Appendix: The Fuoss contact association constant

1. Premises and conventions

SI units are used. Cations of charge z₊e and anions of charge z₋e, with z₊z₋ < 0, are dissolved in a solvent at temperature T. The derivation rests on these premises.

(i) The solvent is a continuum of relative permittivity εr, and the ions obey classical statistics.

(ii) A cation is a sphere of radius a whose charge is spread uniformly over its surface. The permittivity εr holds inside the sphere as well as outside. An anion is a point charge that can enter the sphere.

(iii) An anion inside a cation sphere forms a contact pair with that cation; an anion outside all spheres is free. A sphere holds at most one anion, and spheres do not overlap.

(iv) The mean potential ψ(r) around an empty cation obeys the linearised Poisson-Boltzmann equation for r > a. The mobile ions that form its atmosphere stay outside r = a.

(v) The work w of bringing an anion from the bulk to a point near an empty cation is z₋eψ at that point, with ψ = 0 in the bulk.

Let n₊, n₋ and nₚ be the numbers of empty cations, free anions and pairs per unit volume of solution. The association constant per pair is the infinite-dilution limit

K = lim nₚ/(n₊n₋).   (1)

It has the dimension of volume. The molar constant is N_A K, where N_A is the Avogadro constant. Two abbreviations are used throughout:

λ = |z₊z₋|e²/(4πε₀εr kT),  b = λ/a.   (2)

Thus b is the magnitude of the unscreened contact energy divided by kT.

2. Potential of an empty cation

With bulk densities nᵢ of the charged species, the Boltzmann charge density is

ρ = Σ zᵢe nᵢ exp(−zᵢeψ/kT).

Expansion to first order in ψ gives Σ zᵢe nᵢ − (e²ψ/kT) Σ nᵢzᵢ². The first sum vanishes because the bulk is neutral. Poisson's equation, ∇²ψ = −ρ/(ε₀εr), then becomes for r > a

(1/r) d²(rψ)/dr² = κ²ψ,  κ² = e² Σ nᵢzᵢ²/(ε₀εr kT).   (3)

The solution that vanishes at infinity is ψ = C exp(−κr)/r. Gauss's law just outside the surface requires that −dψ/dr at r = a equal z₊e/(4πε₀εr a²). Since −dψ/dr = C exp(−κr)(1 + κr)/r², this fixes C = z₊e exp(κa)/[4πε₀εr(1 + κa)]. Hence

ψ(r) = z₊e exp[−κ(r − a)]/[4πε₀εr r(1 + κa)],  r ≥ a.   (4)

Inside the sphere there is no charge. By spherical symmetry and Gauss's law the field is zero there, so the potential is constant. Continuity at the surface gives it the value ψ(a). By premise (v), an anion anywhere inside has

w/kT = z₋eψ(a)/kT = −b/(1 + κa).   (5)

3. Pair population

Consider one cation sphere in equilibrium with the free anions. It is either empty or holds one anion. In the grand canonical ensemble the relative weights of these two states are

1 and ζ ∫ exp(−w/kT) d³r,

where ζ is the anion activity, expressed as a density, and the integral covers the sphere. In the bulk w = 0, so ζ equals the density of free anions there. This density refers to the volume outside the spheres, whereas n₋ refers to the total volume. The two differ by a relative amount set by the volume fraction of the spheres, (n₊ + nₚ)(4π/3)a³, which vanishes at infinite dilution. To leading order in that fraction, ζ = n₋.

The ratio of occupied to empty spheres is nₚ/n₊. Because w is constant inside, the integral is the sphere's volume times one Boltzmann factor:

nₚ/(n₊n₋) = (4π/3)a³ exp[b/(1 + κa)].   (6)

The identity b/(1 + κa) = b − bκa/(1 + κa) separates the contact term from the screening term:

nₚ/(n₊n₋) = (4π/3)a³ exp(b) · exp[−bκa/(1 + κa)].   (7)

At infinite dilution every nᵢ tends to zero, so κ → 0 by (3) and the last factor tends to 1. Equation (1) gives the Fuoss contact association constant:

K = (4π/3)a³ exp(b).   (8)

4. Dependence on permittivity

Let V° be any fixed reference volume that makes the argument of the logarithm dimensionless. From (2) and (8),

ln(K/V°) = ln[(4π/3)a³/V°] + S/εr,  S = |z₊z₋|e²/(4πε₀a kT).   (9)

At fixed T, a and ionic charges, ln(K/V°) is therefore linear in 1/εr with slope S. The choice of V° shifts the intercept and leaves the slope unchanged.

5. Relation to the Bjerrum constant

Bjerrum's definition takes a as the distance of closest approach and counts as paired all anions between r = a and r = λ/2. The outer limit is the minimum of r² exp(λ/r), whose derivative is (2r − λ) exp(λ/r). For b > 2,

K_B = 4π ∫ r² exp(λ/r) dr,  from r = a to r = λ/2.   (10)

Put t = λ/r. Then r² dr = −λ³t⁻⁴ dt, and the limits become t = b and t = 2. Reversing them removes the minus sign:

K_B = 4πλ³J(b),  J(b) = ∫ t⁻⁴ exp(t) dt,  from t = 2 to t = b.   (11)

To find the behaviour at large b, compare J(b) with g(b) = b⁻⁴ exp(b). Both grow without bound as b → ∞, and their derivatives are

J′(b) = b⁻⁴ exp(b),  g′(b) = b⁻⁴ exp(b)(1 − 4/b).

The ratio J′/g′ tends to 1, so J/g tends to 1 by l'Hôpital's rule. With λ = ab, the leading form of the Bjerrum constant is

K_B,lead = 4πλ³b⁻⁴ exp(b) = 4πa³ exp(b)/b.   (12)

Division of (8) by (12) gives

K/K_B,lead = b/3.   (13)

The Fuoss constant thus exceeds the leading Bjerrum form when b/3 > 1. The ratio to the full integral is, from (8) and (11),

K/K_B = (1/3) exp(b)/[b³J(b)].   (14)

The quotient of this ratio and b/3 tends to 1 as b → ∞. At finite b, the ratio to the full Bjerrum constant follows from (14).

For which b does the Fuoss constant exceed the full Bjerrum constant? The figure shows K/K_B from (14) together with the leading form b/3; both depend on b alone. The full ratio is above 1 near b = 2, falls below 1 at intermediate b and rises above 1 again at larger b, where b/3 still overestimates it clearly.

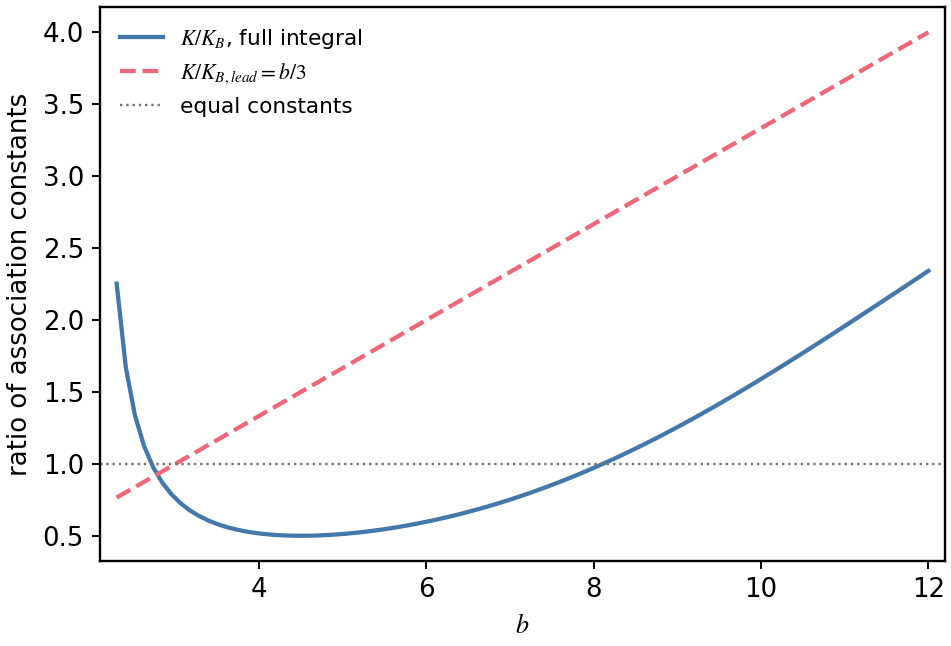

6. Illustration: a model of CaSO₄ in water

CaSO₄ is represented by a model electrolyte with z₊ = 2 and z₋ = −2 at T = 298.15 K. The relative permittivity εr = 78 and the contact distance a = 0.45 nm are assumed parameters, so the results belong to this model.

Equation (2) gives λ = 2.87 nm and b = 6.39. Equation (8) gives

K = 227 nm³ per pair,  N_A K = 0.137 m³ mol⁻¹.

The slope of ln(K/V°) against 1/εr is S = 498.

The ratio to the leading Bjerrum form is b/3 = 2.13. The full integral (11) gives N_A K_B = 0.210 m³ mol⁻¹ and K/K_B = 0.650. At this b the Fuoss constant therefore lies above the leading Bjerrum form but below the full Bjerrum constant.

Now let the total salt concentration be 1 mol m⁻³, and let n be N_A times this concentration. If a fraction p of the cations is paired, then nₚ = pn and n₊ = n₋ = (1 − p)n. The pairs are neutral and do not contribute to κ, so (3) gives κ² = 8πλ(1 − p)n. Equation (6) becomes

p/(1 − p)² = n(4π/3)a³ exp[b/(1 + κa)].

The spheres fill a volume fraction of 2.3 × 10⁻⁴, which is neglected in setting ζ = n₋. Solving the equation together with the expression for κ gives κa = 0.0905 and p = 0.0696. In this model, 6.96 percent of the cations are in contact pairs.